## The threshold dose for amorphisation and its response to changes of the implant

### The critical-energy-density criterion

A broad, uniform ion beam enters a crystal that fills the half-space $x>0$. The dose $\Phi$ is the number of ions per unit area of the wafer surface. The damage energy of an ion is the part of its energy that ends in atomic motion, after the electronic losses of the ion and of all recoils have been subtracted. Its mean amount deposited between depths $x$ and $x+dx$ is $F_D(x)\,dx$. Three premises define the model:

1. The profile $F_D$ stays the same throughout the implant. There is no channelling, erosion or swelling, and amorphous material stops ions as the crystal does.
2. There is no annealing, so the contributions of successive ions add.
3. Material turns amorphous when the mean damage energy per volume reaches a value $e_c$ that is the same at every depth.

A slab of area $A$ and thickness $dx$ receives the damage energy $\Phi A F_D\,dx$, so the energy per volume is $e(x)=\Phi F_D(x)$. Setting $e=e_c$ gives the local threshold dose and its lowest value,

$$\Phi_c(x)=\frac{e_c}{F_D(x)},\qquad \Phi_{\min}=\frac{e_c}{F_{\max}}, \tag{1}$$

where $F_{\max}$ is the largest value of $F_D$ within the crystal. Amorphous material therefore appears first at the peak of the damage profile.

We take a Gaussian profile of total energy $E_D$, peak depth $x_D>0$ and standard deviation $\sigma$,

$$F_D(x)=\frac{E_D}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(x-x_D)^2}{2\sigma^2}\right]. \tag{2}$$

By convention this is the profile in an unbounded medium with the ion starting at $x=0$, and the part at $x<0$ is counted as lost. Equation (1) then gives the lowest threshold and the threshold $\Phi_s=\Phi_c(0)$ at the crystal surface:

$$\Phi_{\min}=\frac{\sqrt{2\pi}\,\sigma e_c}{E_D},\qquad \Phi_s=\Phi_{\min}\exp\left(\frac{x_D^2}{2\sigma^2}\right). \tag{3}$$

For $\Phi>\Phi_{\min}$ the condition $\Phi_c(x)=\Phi$ has two solutions,

$$x_\pm=x_D\pm\sigma u,\qquad u=\sqrt{2\ln(\Phi/\Phi_{\min})}. \tag{4}$$

Between $\Phi_{\min}$ and $\Phi_s$ the amorphous layer is buried and has the thickness $d=2\sigma u$. For $\Phi\ge\Phi_s$ it reaches the surface, and $d=x_+$.

Since $u\,\delta u=\delta\ln(\Phi/\Phi_{\min})$, small changes move the deep interface by

$$\delta x_+=\delta x_D+u\,\delta\sigma+\ell\,\delta\ln\frac{\Phi}{\Phi_{\min}},\qquad \ell=\frac{\sigma}{u}. \tag{5}$$

The length $\ell$ equals $-F_D/F_D'$ at $x_+$, so it is the local decay length of the profile at that interface.

### The reference implant

Consider Ge ions of energy $E=$ 30 keV at normal incidence on a model of silicon at room temperature, for which premises 1 to 3 are adopted. The assumed parameters are a damage fraction $\eta=E_D/E=$ 0.6, a peak depth $x_D=$ 16 nm, a width $\sigma=$ 11 nm and an atomic density of 5 × 10²² cm$^{-3}$. All numerical results below belong to this model.

The peak of the profile is $F_{\max}=$ 653 eV/nm per ion. We fit $e_c$ to a made-up reading: amorphous material first appears at $\Phi_0=$ 10¹⁴ cm$^{-2}$. Equation (1) gives $e_c=\Phi_0F_{\max}=$ 6.53 × 10²³ eV/cm$^3$, or 13.1 eV per atom. The surface threshold is 2.88 × 10¹⁴ cm$^{-2}$.

The working dose is $\Phi_1=$ 10¹⁵ cm$^{-2}$, which exceeds the surface threshold. With the subscript 0 marking reference values, $u_0=$ 2.15, the thickness is $d_0=$ 39.6 nm, and the decay length is $\ell_0=$ 5.13 nm.

### Question

Starting each time from the reference implant, make one of the following changes. Predict the sign and size of the effect on $\Phi_{\min}$, $\Phi_s$ and $d$, first by reasoning and then by calculation.

- **(a)** The dose is doubled.
- **(b)** The critical energy density is raised by one half.
- **(c)** The ion energy is doubled.
- **(d)** The beam is tilted by $\theta=$ 45° from the surface normal, at the same dose per wafer area.
- **(e)** The crystal is covered by a layer of thickness $w=$ 10 nm, assumed to stop ions and recoils as the substrate does.
- **(f)** Premise 2 is replaced by first-order recovery with an assumed time constant $\tau=$ 10 s, at a constant ion flux $J=$ 2 × 10¹³ cm$^{-2}$ s$^{-1}$.

### (a) Twice the dose

**Reasoning.** The thresholds in Eq. (1) do not contain the applied dose, so they stay the same. The interface moves inward to the depth at which $F_D$ has half its former interface value. With a constant decay length this would take $\ell_0\ln2=$ 3.55 nm. The Gaussian falls more steeply on a logarithmic scale as the depth grows, so the shift must be smaller than this estimate.

**Calculation.** Equation (4) gives

$$\Delta d=\sigma\left(\sqrt{u_0^2+2\ln2}-u_0\right),$$

which is 3.32 nm. Twice as many ions thicken the layer by 8.4 %.

### (b) A larger critical energy density

**Reasoning.** Every local threshold is proportional to $e_c$, so $\Phi_{\min}$ and $\Phi_s$ both rise by one half. The interfaces depend on $\Phi$ and $e_c$ through their ratio, and the change therefore acts on them like a reduction of the dose to 2/3 of its value. Equation (5) predicts a thinning by $\ell_0\ln(3/2)=$ 2.08 nm. The interface now retreats into a region of longer decay length, so the thinning must exceed this estimate.

**Calculation.** The surface threshold becomes 4.32 × 10¹⁴ cm$^{-2}$. This is below $\Phi_1$, so the layer still reaches the surface. Replacing $u_0^2$ by $u_0^2-2\ln(3/2)$ in Eq. (4) gives a thinning by 2.18 nm.

### (c) Twice the ion energy

**Reasoning.** Each ion now brings more damage energy but spreads it over a greater depth, and the sign of the effect on the thresholds depends on which factor is larger. To decide, we add a collision model. The cascade consists of binary elastic collisions without binding energy. A particle of energy $E$ transfers an energy between $T$ and $T+dT$ with the cross-section

$$d\Sigma=C\,E^{-m}\,T^{-1-m}\,dT=C\,E^{-2m}\,y^{-1-m}\,dy,\qquad y=T/E,$$

where $C$ is a constant for each pair of collision partners. We assume $m=1/3$ for all pairs, and represent electronic loss by holding the factor $\eta$ fixed.

The deflection and recoil angles are fixed by $y$ and the two masses. If all energies are multiplied by $\lambda$, the mean path between collisions in any interval of $y$ is multiplied by $\lambda^{2m}$, and the angles stay the same. The cascade is thus enlarged by $\lambda^{2m}$ in every direction while it carries $\lambda$ times the energy:

$$F_D(x;\lambda E)=\lambda^{1-2m}\,F_D\!\left(x/\lambda^{2m};E\right). \tag{6}$$

The peak rises with energy for $m<1/2$, stays level for $m=1/2$ and falls for $m>1/2$. With $m=1/3$ the thresholds must fall. The enlargement by itself would give a thickness $2^{2/3}d_0=$ 62.9 nm, and the lower threshold must add to this.

**Calculation.** The ratio $x_D/\sigma$ is unchanged, so Eq. (3) multiplies both thresholds by $\lambda^{2m-1}$, which is 0.794 for $\lambda=2$. Equation (4) gives

$$d=\lambda^{2m}\left[x_D+\sigma\sqrt{u_0^2+2(1-2m)\ln\lambda}\,\right], \tag{7}$$

with $x_D$ and $\sigma$ at their reference values. The result is 64.7 nm, an increase of 63 %.

### (d) A tilted beam

**Reasoning.** Let the mean damage distribution of one ion be a three-dimensional Gaussian cloud, centred a distance $x_D$ along the beam. Its standard deviation is $\sigma$ along the beam and has the assumed value $\sigma_\perp=$ 7 nm across it. In the unbounded-medium convention, tilting rotates this cloud rigidly about the entry point.

A cloud without lateral extent would be compressed in depth by $\cos\theta$, which would multiply $\Phi_{\min}$ by 0.707. A spherical cloud would keep its width and its threshold. Since $0<\sigma_\perp<\sigma$, the factor must lie between 0.707 and 1. The peak depth shrinks by the full factor $\cos\theta$, more than the width does, so by Eq. (3) $\Phi_s$ must fall by a larger fraction than $\Phi_{\min}$.

Because $\Phi_{\min}\propto\sigma$, Eq. (5) becomes $\delta x_+=\delta x_D+(u_0-1/u_0)\,\delta\sigma$. With $u_0>1$ both terms are negative. The two limiting clouds give first-order estimates of 4.7 nm and 10 nm for the thinning.

**Calculation.** Let $\xi$ be the coordinate along the beam and $\zeta$ the transverse coordinate in the plane of incidence. The depth is $x=\xi\cos\theta+\zeta\sin\theta$, a sum of independent Gaussian variables. Equation (2) therefore holds with the peak depth and width

$$x_\theta=x_D\cos\theta,\qquad \sigma_\theta=\sqrt{\sigma^2\cos^2\theta+\sigma_\perp^2\sin^2\theta},$$

which are 11.3 nm and 9.22 nm. The lowest threshold is multiplied by $\sigma_\theta/\sigma=$ 0.838 and the surface threshold by 0.618. The layer thins by 7.76 nm, between the two estimates.

The sign of the shift of $\Phi_{\min}$ depends on the dose convention. The number of ions per unit area normal to the beam is $\Phi/\cos\theta$. Expressed in this measure, the lowest threshold is multiplied by

$$\frac{\sigma_\theta}{\sigma\cos\theta}=\sqrt{1+\frac{\sigma_\perp^2}{\sigma^2}\tan^2\theta},$$

which is 1.19, an increase.

### (e) A cover layer

**Reasoning.** Measure $x$ from the top of the cover. The profile is then unchanged, and the crystal occupies $x>w$. Since $w<x_D$, the peak remains in the crystal and $\Phi_{\min}$ stays the same. The crystal surface now lies nearer the peak, so $\Phi_s$ must fall towards $\Phi_0$. The deep interface does not move, and the amorphous layer in the substrate loses the thickness $w$.

**Calculation.** The threshold at the crystal surface is

$$\Phi_s=\Phi_c(w)=\Phi_0\exp\left[\frac{(x_D-w)^2}{2\sigma^2}\right],$$

or 1.16 × 10¹⁴ cm$^{-2}$, and $d=d_0-w=$ 29.6 nm. The range of doses that gives a buried layer closes at $w=x_D$. For a thicker cover the largest $F_D$ within the crystal is at its surface, so $\Phi_{\min}$ and $\Phi_s$ coincide and rise together with $w$.

### (f) Recovery during the implant

Let the accumulated $e$ in crystalline material decay at the rate $e/\tau$. Material that has turned amorphous is taken to stay so, and $e_c$ keeps its fitted value.

**Reasoning.** Energy lost through recovery has to be replaced, so the thresholds rise. Delivering $\Phi_0$ takes the time $\Phi_0/J$, and the mean age of the deposits is then half that time. To first order, $\Phi_{\min}$ rises by the fraction lost, $\Phi_0/(2J\tau)=$ 25 %.

Deposition and recovery balance at $e=J\tau F_D$, so a depth whose threshold in Eq. (1) exceeds $J\tau$ stays crystalline at any dose. Here $J\tau=$ 2.0 × 10¹⁴ cm$^{-2}$ lies between $\Phi_0$ and the reference surface threshold. The layer must remain buried, with a thickness below $2\sigma\sqrt{2\ln(J\tau/\Phi_0)}=$ 25.9 nm.

**Calculation.** The balance $\partial e/\partial t=JF_D-e/\tau$, with $e=0$ at $t=0$ and $\Phi=Jt$, has the solution

$$e=\Phi_{\mathrm{eff}}F_D,\qquad \Phi_{\mathrm{eff}}=J\tau\left[1-\exp\left(-\frac{\Phi}{J\tau}\right)\right].$$

Setting $e=e_c$ gives the threshold with recovery in terms of the $\Phi_c$ of Eq. (1):

$$\Phi_c^{\mathrm{rec}}(x)=-J\tau\ln\left[1-\frac{\Phi_c(x)}{J\tau}\right],\qquad \Phi_c(x)<J\tau. \tag{8}$$

This reduces to Eq. (1) for $J\tau\gg\Phi_c$. The lowest threshold rises by 39 %, more than the first-order estimate because all terms in the power series of $-\ln(1-q)$ are positive for $0<q<1$.

At the working dose $\Phi_{\mathrm{eff}}=$ 1.99 × 10¹⁴ cm$^{-2}$. Equation (4), with $\Phi_{\mathrm{eff}}/\Phi_0$ in the logarithm, places the layer between 3.1 nm and 28.9 nm.

### Comparison of the responses

| Change | $\Phi_{\min}/\Phi_0$ | $\Phi_s/\Phi_0$ | $d$ (nm) |
|---|---|---|---|
| Reference | 1 | 2.88 | 39.6 |
| (a) Dose doubled | 1 | 2.88 | 42.9 |
| (b) $e_c$ raised by one half | 3/2 | 4.32 | 37.4 |
| (c) Energy doubled | 0.794 | 2.29 | 64.7 |
| (d) Beam tilted | 0.838 | 1.78 | 31.8 |
| (e) Cover layer | 1 | 1.16 | 29.6 |
| (f) Recovery | 1.39 | not reached | 25.8, buried |

The sign of the change in $\Phi_{\min}$ does not fix the sign of the change in thickness. Cases (c) and (d) both lower the threshold, yet the first thickens the layer and the second thins it, because they move the profile in opposite directions.

The comparison of thresholds and thicknesses extends to other doses when the thickness from Eq. (4) is plotted against $\Phi$, here for the reference implant and cases (c) to (f) at the same $e_c$. Each curve leaves zero at its own $\Phi_{\min}$ and has a kink at $\Phi_s$, where the layer reaches the crystal surface, except that with recovery the layer stays buried and its thickness levels off at 25.9 nm. The curves for doubled energy and for the tilted beam both start before the reference curve, but the first stays above it, while the second crosses below it well before the working dose.

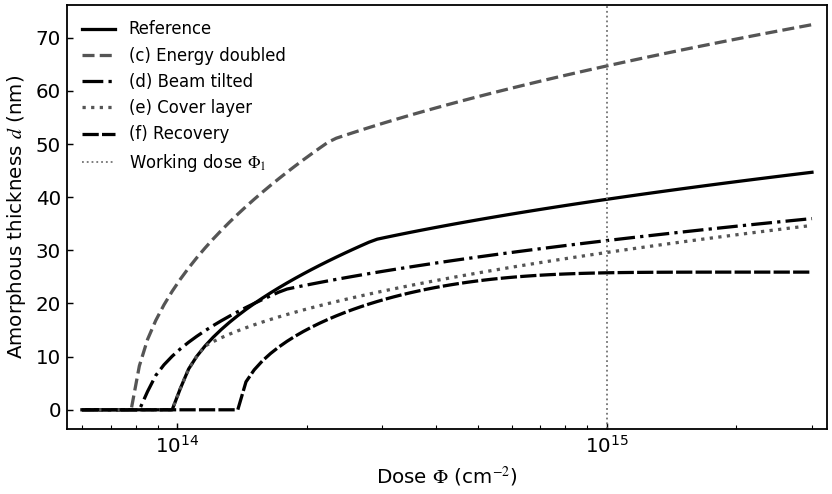

At the reference point, Eqs. (5) and (7) give the logarithmic sensitivities

$$\frac{\partial\ln d}{\partial\ln\Phi}=-\frac{\partial\ln d}{\partial\ln e_c}=\frac{\ell_0}{d_0},\qquad \frac{\partial\ln d}{\partial\ln E}=2m+(1-2m)\frac{\ell_0}{d_0},$$

whose values are 0.129 and 0.710. A small relative change of energy therefore alters the thickness 5.5 times as much as the same relative change of dose. At a fixed profile $F_D$, a small relative error in the reading $\Phi_0$ passes undiminished into $e_c$ and every threshold of Eq. (1), and enters the thickness with the opposite sign, scaled by the factor 0.129.